# When does ruthenium stop protecting copper only weakly?

Copper corroding in an aerated polishing slurry releases electrons, and dissolved oxygen takes them up. If the copper touches ruthenium, both metals share one potential $E$, and ruthenium can take up electrons or donate them. The model below balances these currents for a ruthenium-to-copper area ratio $r=24$, neglecting resistance in the slurry. Its zero of potential is where copper dissolves at 0.39 mA/cm². It varies $E_h$, the potential at which ruthenium reduces oxygen at half its transport limit. The working estimate for ruthenium is 300 mV; the negative values are hypothetical and represent a much poorer oxygen catalyst.

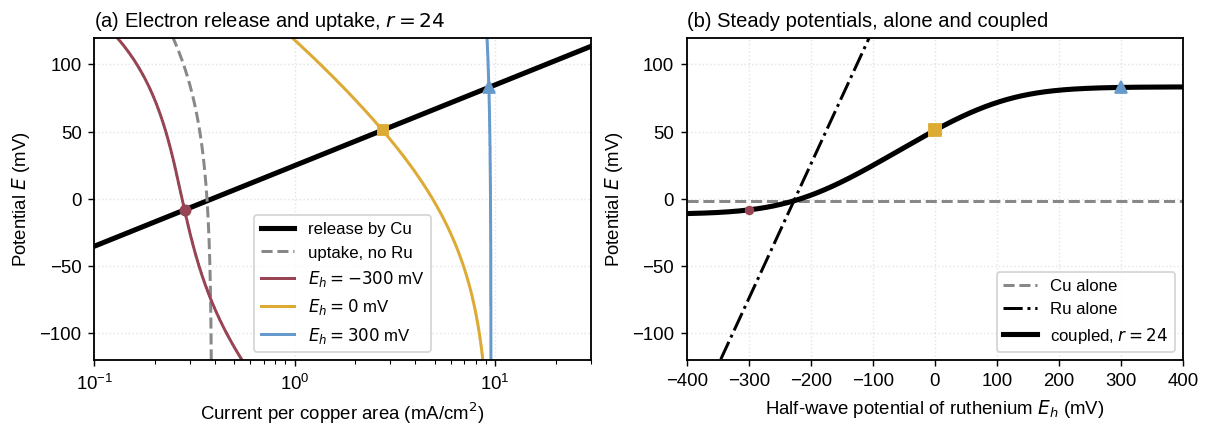

At the far left of panel (b), the ruthenium-alone line plunges, yet the coupled curve flattens just below the copper-alone line. I propose to find out why this shelf exists, and at what area ratio it vanishes.

**What holds the shelf up**

Panel (a) contains the answer. Along its top edge, read the currents of the dark red and dashed grey curves. Their difference is the electron supply from ruthenium's slow passive oxidation. Divided by 24, it gives about 0.005 mA per cm² of ruthenium. The model keeps this current constant, so a worse catalyst cannot donate more, and copper must release the rest of what its own oxygen demands.

A larger ruthenium area can donate more. Divide the dashed curve's current at the bottom edge by 0.005: the result, between 75 and 80, is the area ratio at which ruthenium could satisfy copper's entire oxygen demand. Beyond it, the shelf should have nothing to rest on.

**Next calculation**

Repeat the coupled curve for $r=24$, 50 and 99, extending $E_h$ down to −800 mV.

- **$r=50$:** ruthenium donates 0.25 mA/cm², referred to copper area. Copper's oxygen takes up about 0.37, leaving 0.12 for copper to release. Find 0.12 on the black line in panel (a); its height predicts the new shelf.
- **$r=99$:** ruthenium's passive current exceeds what copper's oxygen can absorb. Ruthenium must consume the surplus by reducing oxygen itself, which ties $E$ to $E_h$. The curve should keep falling, approaching one millivolt per millivolt, while copper dissolution fades towards zero.

**Measurement that decides whether this is real**

The prediction rests on the constant passive current. In oxygen-free slurry, find the reference-electrode reading at which copper alone dissolves at 0.39 mA/cm²; this is the figure's zero. Then replace the copper with ruthenium, step from 0 to −150 mV on this scale, and record the steady current after each step.

If it stays near 0.005 mA/cm², strong protection at large $r$ is plausible for a sufficiently poor catalyst. If it dies away as the potential falls, ruthenium loses its ability to donate, and a shelf should survive even at $r=99$. In that case, the measured current curve should replace the constant before any larger area ratio is calculated.